# Speed of a splitting front in a microcracked implanted plane

A hydrogen-implanted plane that is partly opened by microcracks splits when a crack front runs along it. The speed of that front follows from one energy balance: the energy that reaches the front per unit area equals the energy needed to break what is still intact. The derivation has six steps. Cover the text below each **Predict** prompt, answer it, then read on.

## Premises and conventions

**Solid.** The material on both sides of the plane is the same homogeneous, isotropic, linear elastic solid, with density $\rho$, shear modulus $\mu$ and Poisson ratio $0\le\nu<1/2$. Its shear and longitudinal wave speeds are

$$c_s=\sqrt{\frac{\mu}{\rho}},\qquad c_d=\sqrt{\frac{2\mu(1-\nu)}{\rho(1-2\nu)}} .$$

**Front.** The front is straight and runs at speed $v$ in a flat plane, in mode I (pure opening) and plane strain. The loads do not depend on time. The solid is effectively unbounded: during the time considered, no wave emitted by the front returns to it from a boundary or from the far end of the crack.

**Microcracks.** They cover the area fraction $\theta$ of the plane, with $0\le\theta<1$. They are small and placed at random with uniform density, and the front is wide enough to cross many of them at once. They change neither the elastic constants nor the load on the front, and the strain energy stored around them is not counted.

**Energies.** All energies are per unit area of the crack plane, so the two new faces count as one area.

- $G$ is the quasi-static release rate: the energy released per unit area of advance if the front moved infinitely slowly under the same loads.
- $G_c$ is the energy needed to separate a unit area of intact plane. It is taken as independent of $v$.

## Step 1: What does a unit of advance cost?

**Predict.** A front of width $W$ advances by $\Delta x$. How much energy does separation need?

The front sweeps the area $W\Delta x$. The part $\theta W\Delta x$ is already open and needs no separation energy. The part $(1-\theta)W\Delta x$ consists of intact ligaments, each needing $G_c$ per unit area. The cost per unit swept area is therefore

$$\Gamma=(1-\theta)\,G_c .$$

This uses an area fraction, while the front at any instant is a line. Circular microcracks show why the two agree. Let each have radius $a$ and sit in its own square cell of side $p>2a$, and let the distance $y$ between front and microcrack centre be spread uniformly over the cell. Where $|y|<a$, the front crosses a chord of length $2\sqrt{a^2-y^2}$; elsewhere the whole length $p$ is intact. The mean intact length per cell is

$$\frac1p\left[\int_{-a}^{a}\left(p-2\sqrt{a^2-y^2}\right)dy+p(p-2a)\right]=p-\frac{\pi a^2}{p}=p\,(1-\theta),$$

because $\theta=\pi a^2/p^2$. A wide front thus meets the intact fraction $1-\theta$ at each instant, and one speed $v$ can describe it.

## Step 2: What does a moving front receive?

**Predict.** Does a fast front receive the full $G$?

Let $K$ be the static stress intensity factor and $K_v$ that of the moving front, both defined by the normal stress $K/\sqrt{2\pi r}$ at a small distance $r$ ahead. In plane strain, Irwin's relation gives for the slow front

$$G=\frac{1-\nu}{2\mu}K^2 .$$

The energy flux into a moving mode I tip gives

$$G_v=\frac{1-\nu}{2\mu}A(v)K_v^2,\qquad A(v)=\frac{v^2\alpha_d}{(1-\nu)c_s^2D},$$

with

$$\alpha_d=\sqrt{1-\frac{v^2}{c_d^2}},\qquad \alpha_s=\sqrt{1-\frac{v^2}{c_s^2}},\qquad D=4\alpha_d\alpha_s-(1+\alpha_s^2)^2 .$$

Freund's solution for a semi-infinite crack in an unbounded solid under time-independent loads supplies the remaining link:

$$K_v=k(v)K,\qquad k(v)=\left(1-\frac{v}{c_R}\right)s(v).$$

Here $c_R$ is the Rayleigh speed, and $s(v)$ is smooth and positive for $0\le v\le c_R$, with $s(0)=1$. Dividing $G_v$ by $G$ yields

$$G_v=g(v)\,G,\qquad g(v)=A(v)\,k(v)^2 .$$

The loading enters through $G$, and the speed enters through the factor $g(v)$. The next two steps find $g$ at the two ends of the speed range.

## Step 3: The factor at rest

**Predict.** What must $g(0)$ be? Can you show it, although $A(v)$ has the form $0/0$ there?

Set $x=v^2/c_s^2$ and

$$\kappa=\frac{c_s^2}{c_d^2}=\frac{1-2\nu}{2(1-\nu)} .$$

Then $\alpha_s=\sqrt{1-x}$ and $\alpha_d=\sqrt{1-\kappa x}$, so

$$D=4\sqrt{1-\kappa x}\,\sqrt{1-x}-(2-x)^2 .$$

To first order in $x$, the product of the roots is $1-(1+\kappa)x/2$. Hence

$$D=4-2(1+\kappa)x-(4-4x)+O(x^2)=2(1-\kappa)x+O(x^2).$$

From the definition of $\kappa$, $2(1-\kappa)=1/(1-\nu)$. Therefore

$$A(0)=\lim_{x\to0}\frac{x\sqrt{1-\kappa x}}{(1-\nu)D}=1 .$$

Since $k(0)=1$ as well, $g(0)=1$. A front at the threshold of motion receives the quasi-static release rate.

## Step 4: The factor at the Rayleigh speed

**Predict.** At $v=c_R$ the factor $k^2$ has a double zero, while $D$ in the denominator of $A$ vanishes. Which one wins?

The order of the zero of $D$ decides. Multiply $D$ by the positive quantity

$$N=4\alpha_d\alpha_s+(1+\alpha_s^2)^2 .$$

The difference of squares is

$$DN=16(1-x)(1-\kappa x)-(2-x)^4=-x\,P(x),$$

$$P(x)=x^3-8x^2+(24-16\kappa)x-16(1-\kappa).$$

For $0<x<1$, the zeros of $D$ are thus the zeros of $P$. At the ends of this interval,

$$P(0)=-16(1-\kappa)<0,\qquad P(1)=1>0 .$$

The derivative can be arranged as

$$P'(x)=(3x-4)(x-4)+8(1-2\kappa).$$

Both brackets of the first product are negative for $0<x<1$, so their product is positive. The premise $\nu\ge0$ gives $\kappa\le1/2$, so the second term is not negative. Hence $P$ rises throughout the interval and has one zero there, $x_R$, which is simple. It defines the Rayleigh speed:

$$c_R=c_s\sqrt{x_R}.$$

Near $c_R$, $D$ is proportional to $c_R-v$, and $A$ grows as $1/(c_R-v)$. The factor $k^2$ falls as $(c_R-v)^2$. Their product falls as $c_R-v$, so the double zero wins:

$$g(c_R)=0 .$$

## Step 5: Join the two ends

**Predict.** What is the simplest polynomial with the value 1 at $v=0$ and the value 0 at $v=c_R$?

Exactly one polynomial of degree at most one passes through these two points. Replacing $g$ by it is the approximation made in the dynamics:

$$g(v)\approx1-\frac{v}{c_R}.$$

The energy delivered to the front per unit area is then

$$G_v\approx G\left(1-\frac{v}{c_R}\right).$$

The difference $G-G_v=Gv/c_R$ is the part of the quasi-static release rate that does not reach the front.

## Step 6: Balance and solve

**Predict.** Write the power balance for a front of width $W$. What happens to the factor $Wv$?

In unit time the front sweeps the area $Wv$. It receives the power $G_vWv$ and uses the power $\Gamma Wv$. For a moving front, $Wv>0$ can be divided out:

$$G\left(1-\frac{v}{c_R}\right)=(1-\theta)G_c .$$

Divide by $G$, then isolate $v/c_R$:

$$\frac{v}{c_R}=1-\frac{(1-\theta)G_c}{G}.$$

The splitting-front speed is

$$\boxed{\,v=c_R\left[1-\frac{(1-\theta)G_c}{G}\right],\qquad G>(1-\theta)G_c\,}$$

**Predict.** What does the front do if $G\le(1-\theta)G_c$?

For each $v>0$ the delivered energy $G(1-v/c_R)$ is smaller than $G$, and so smaller than the cost. No positive speed satisfies the balance, and the front stays at rest: $v=0$.

Two consequences follow.

- **Threshold in opened area.** If $G<G_c$, a plane without microcracks does not split. Motion requires $\theta>\theta_c$, with
$$\theta_c=1-\frac{G}{G_c}.$$
- **Gain from opened area.** Above the threshold, at fixed $G$,
$$\frac{\partial v}{\partial\theta}=c_R\frac{G_c}{G}.$$
The speed rises linearly with $\theta$ and tends to $c_R$ as $\theta\to1$.

Step 6 gives the front speed plotted here as $v/c_R$ against the opened area fraction $\theta$, with $G$ held at $G_c/2$, $G_c$ and $2G_c$. At $G=G_c/2$ the front stays at rest until half the plane is open, whereas at $G=2G_c$ it runs even without microcracks. The smaller $G$ is, the more steeply the speed rises once the front moves, and all three lines approach $c_R$ as $\theta\to1$.

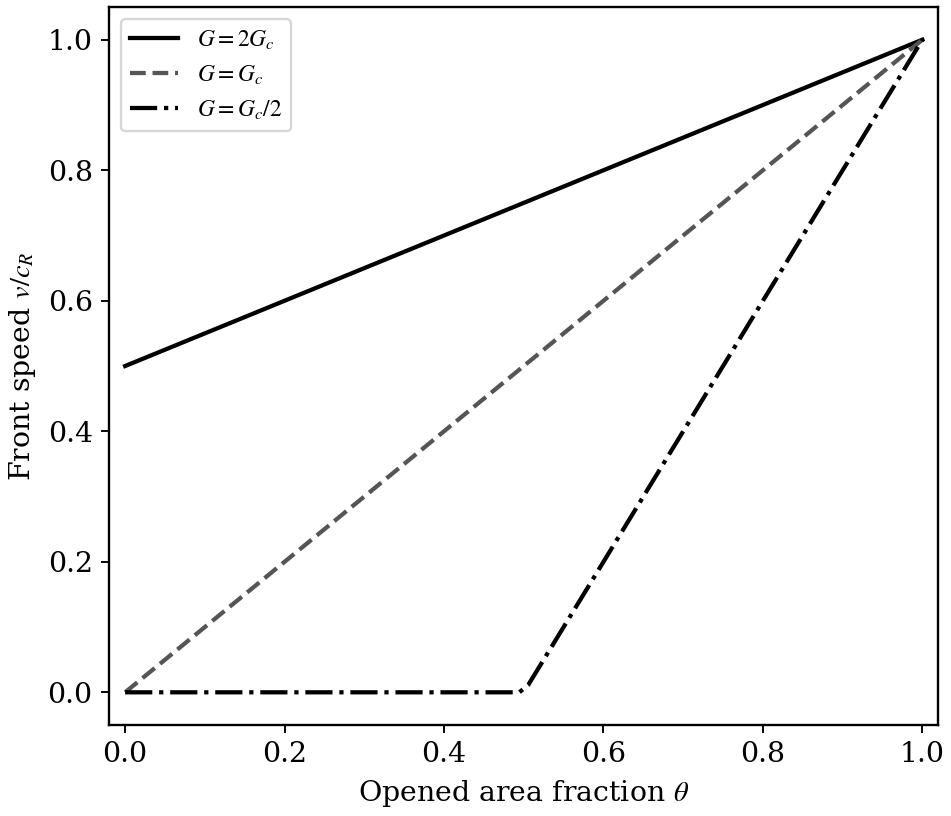

## Numerical illustration: a germanium donor wafer

Consider a model germanium donor wafer with a hydrogen plane, bonded to a handle of the same elastic solid. The compiled stiffnesses (M. Råsander, 2015) are $C_{11}=129$ GPa, $C_{12}=48$ GPa and $C_{44}=67$ GPa. The other inputs are assumed model parameters:

- density $\rho=5300$ kg/m³
- separation energy of intact plane $G_c=3$ J/m²
- quasi-static release rate $G=2$ J/m², held constant during the run
- opened area fraction $\theta=0.5$
- distance from the plane to each free outer surface $H=0.5$ mm

**Isotropic moduli.** The derivation needs an isotropic solid, so the cubic crystal is replaced by its Voigt average. With bulk modulus $B$,

$$B=\frac{C_{11}+2C_{12}}{3}=75\ \text{GPa},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}=56.4\ \text{GPa}.$$

The Poisson ratio is

$$\nu=\frac{3B-2\mu}{2(3B+\mu)}=0.199,$$

which lies in the range required by the premises.

**Wave speeds.** The density and moduli give $c_s=3260$ m/s and, from $c_d=\sqrt{(B+4\mu/3)/\rho}$, $c_d=5320$ m/s. Then $\kappa=0.375$, and the zero of $P$ between 0 and 1 is $x_R=0.830$. The Rayleigh speed of the model is

$$c_R=c_s\sqrt{x_R}=2970\ \text{m/s}.$$

**Predict.** Here $G$ is smaller than $G_c$. Does the front run?

The threshold is $\theta_c=0.333$, and the assumed $\theta$ exceeds it. The front runs because the microcracks lower the cost to $\Gamma=(1-\theta)G_c=1.50$ J/m², which is less than $G$. Its speed is

$$v=c_R\left[1-\frac{(1-\theta)G_c}{G}\right]=743\ \text{m/s},$$

or 0.250 of the Rayleigh speed. One additional percentage point of opened area would raise it by 44.6 m/s.

**How long does the solid count as unbounded?** Let the front be released at time zero and run at $v$ from then on. The earliest echo from an outer surface is longitudinal. By reflection, its path equals the straight line from the mirror image of the starting point, at height $2H$, to the front, which has moved by $vt$. Thus

$$(c_dt)^2=(2H)^2+(vt)^2\quad\Rightarrow\quad t=\frac{2H}{\sqrt{c_d^2-v^2}}=190\ \text{ns}.$$

Let the wafer edge and the far end of the crack be distant enough for their echoes to arrive later. The calculated speed then applies to the first 0.141 mm of the run in this model.